## Parabolic bands and the saturation velocity of a displaced Fermi circle

**Student:** For the gated AlGaN/GaN channel you wrote

$$v_{\rm sat}=\frac{\omega}{2k_F}=\frac{\omega}{2\sqrt{2\pi n_s}} .$$

There is no mass in it. Yet the derivation uses $E=\hbar^2k^2/2m$. Where did the mass go?

**Lecturer:** Let us list the premises first. The electrons occupy one isotropic subband in one valley, with two spins per state. Counting states gives $n_s=2\pi k_F^2/(2\pi)^2$, so $k_F=\sqrt{2\pi n_s}$. The field shifts the filled circle rigidly by $k_d<k_F$, and its edge stays sharp, as at zero temperature. Optical phonons have one energy $\hbar\omega$ and can supply any wave vector. The drift stops growing when phonon emission becomes possible.

**Student:** Why does emission depend on the two edges?

**Lecturer:** The highest occupied energy is at the leading edge, $k=k_F+k_d$. The lowest empty energy is at the trailing edge, $k=k_F-k_d$, because the circle still covers $k=0$. Below a difference of $\hbar\omega$, the Pauli principle leaves no final state for emission. In a parabolic band the threshold is

$$\frac{\hbar^2}{2m}\left[(k_F+k_d)^2-(k_F-k_d)^2\right]=\frac{2\hbar^2k_Fk_d}{m}=\hbar\omega .$$

The mean velocity is $\hbar k_d/m$, which is $\omega/2k_F$. The mass cancels between the threshold and the velocity.

**Student:** So parabolicity enters twice. If the band flattens at higher energy, the electrons get heavier. Shouldn't the velocity fall in first order?

**Lecturer:** Let us drop that assumption and keep the others. Take the model dispersion

$$E(1+\alpha E)=\varepsilon,\qquad \varepsilon=\frac{\hbar^2k^2}{2m},$$

where $m$ is the mass at the band edge and $\alpha>0$. For $4\alpha\varepsilon<1$ its solution expands as

$$E=\varepsilon-\alpha\varepsilon^2+2\alpha^2\varepsilon^3-5\alpha^3\varepsilon^4+\dots$$

**Student:** Then I need the average of $\hbar^{-1}\partial E/\partial k_x$ over the whole displaced circle.

**Lecturer:** The divergence theorem turns that average into an integral along the edge. With $\theta$ measured from the drift direction about the circle's centre,

$$v=\frac{1}{\pi k_F^2}\int_{\rm circle}\frac{1}{\hbar}\frac{\partial E}{\partial k_x}\,d^2k=\frac{1}{\pi\hbar k_F}\int_0^{2\pi}E(\theta)\cos\theta\,d\theta .$$

On the edge, $\varepsilon=A+B\cos\theta$, with

$$A=\frac{\hbar^2(k_F^2+k_d^2)}{2m},\qquad B=\frac{\hbar^2k_Fk_d}{m}.$$

Now sort $E(\theta)$ by powers of $\cos\theta$, and call the coefficients $f_0,f_1,f_2,f_3$ and so on.

**Student:** To first order in $\alpha$ the series ends at $f_2$. The $\cos^2\theta$ term is equal at the two edges, so it drops out of the threshold. It also integrates to zero against $\cos\theta$. That leaves

$$2f_1=\hbar\omega,\qquad v=\frac{f_1}{\hbar k_F}.$$

So $v=\omega/2k_F$ again?

**Lecturer:** Yes, the first-order correction vanishes. Here $f_1=B(1-2\alpha A)$. At threshold the displacement is therefore larger by the fraction $2\alpha A$, while the velocity per unit displacement is smaller by the same fraction. Your heavier electrons are there, but the circle moves further before emission starts.

**Student:** Then the first real correction must come from $f_3$.

**Lecturer:** At order $\alpha^2$, the cubic term of the series gives $f_3=2\alpha^2B^3$. Since the integral of $\cos^4\theta$ over a full turn is $3\pi/4$, the two conditions become

$$f_1+f_3=\frac{\hbar\omega}{2},\qquad \hbar k_Fv=f_1+\tfrac34 f_3=\frac{\hbar\omega}{2}-\frac{f_3}{4}.$$

In $f_3$ the lowest-order value $B=\hbar\omega/2$ suffices. Hence

$$\boxed{\,v_{\rm sat}=\frac{\omega}{2\sqrt{2\pi n_s}}\left[1-\frac{(\alpha\hbar\omega)^2}{8}+O(\alpha^3)\right]}$$

**Student:** The bracket contains neither $n_s$ nor $m$ at this order. So the $n_s^{-1/2}$ law survives, with a slightly smaller prefactor. Does the density stay out at the next order too?

**Lecturer:** No. The quartic term of the series changes the cubic coefficient to $f_3=2\alpha^2B^3(1-10\alpha A)$. The threshold gives $B=(\hbar\omega/2)(1+2\alpha A_0)$ to first order, where $A_0$ is the parabolic value of $A$. Cubing $B$ contributes $+6\alpha A_0$, so the fractional reduction becomes

$$\delta=\frac{(\alpha\hbar\omega)^2}{8}\left(1-4\alpha A_0\right),\qquad A_0=\varepsilon_F+\frac{(\hbar\omega)^2}{16\,\varepsilon_F},\qquad \varepsilon_F=\frac{\pi\hbar^2n_s}{m}.$$

Mass and density enter here, at order $\alpha^3$.

**Student:** Put in the channel, please. The gate has depleted it to 5 × 10¹² cm$^{-2}$.

**Lecturer:** We use an assumed band-edge mass of 0.2 electron masses and an assumed phonon energy of 90 meV. For the nonparabolicity we assume $\alpha=1/E_g$, with the compiled gap of wurtzite GaN, 3.44 eV at 300 K (Wing 2021). The results belong to this model channel:

| Quantity | Value |
|---|---|
| $k_F$ | 0.560 nm$^{-1}$ |
| $\varepsilon_F$ | 59.8 meV |
| $k_d/k_F$, parabolic | 0.376 |
| $v_{\rm sat}$, parabolic | 1.22 × 10⁷ cm/s |
| first-order increase of displacement, $2\alpha A_0$ | 3.97 % |
| reduction of $v_{\rm sat}$, order $\alpha^2$ | 85.6 parts per million |
| reduction of $v_{\rm sat}$, through order $\alpha^3$ | 78.8 parts per million |

**Student:** Could the expansion be hiding something larger?

**Lecturer:** We can test it without expanding. Solve the threshold with the full dispersion,

$$E=\frac{\sqrt{1+4\alpha\varepsilon}-1}{2\alpha},$$

and then evaluate the edge integral numerically. The displacement comes out as 0.391 $k_F$, so the circle still covers $k=0$. The velocity is reduced by 79.3 parts per million, or 967 cm/s.

How do the two shifts compare when the band is more or less parabolic than this one? The plot shows the increase of the threshold displacement and the reduction of the velocity against $1/\alpha$, both relative to the parabolic band, with the density held at 5 × 10¹² cm$^{-2}$, the band-edge mass at 0.2 electron masses and the phonon energy at 90 meV. Both grow as $1/\alpha$ falls, but the velocity curve stays far below the displacement curve, and the order-$\alpha^2$ result separates visibly from the full reduction only towards small $1/\alpha$.

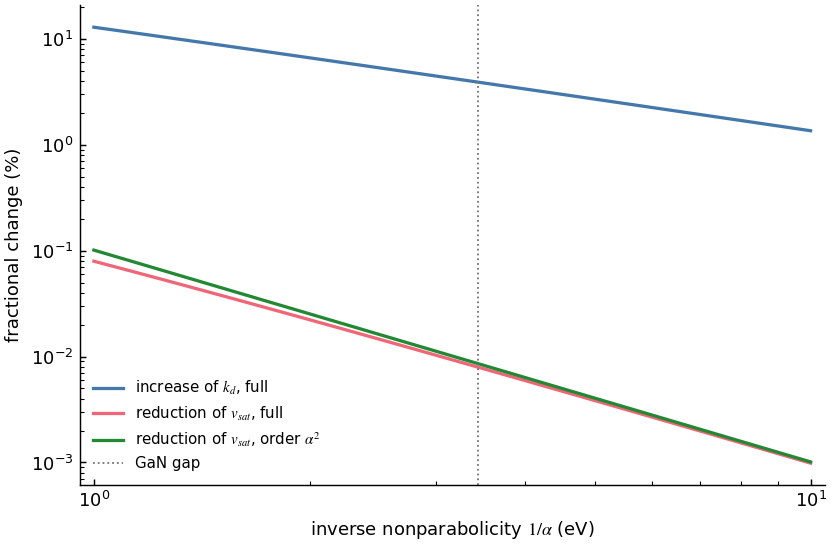

**Student:** So the displacement shifts by percent, but the velocity shifts by far less. My objection was right about the mass and wrong about the velocity.

**Lecturer:** The reason is the symmetry of the edge. A correction to $E$ proportional to $k^4$ adds terms in $\cos\theta$ and $\cos^2\theta$. The first changes the threshold and the velocity in the same proportion, and the second changes neither. The relation $v_{\rm sat}=\omega/2k_F$ therefore holds for any isotropic band that rises with $k$ and has the form $E=c_1k^2+c_2k^4$ over the occupied range, provided that no empty state lies below the energy at the trailing edge, and under the other premises we listed. The mass is absent from the result because of this cancellation, which does not require a parabolic band.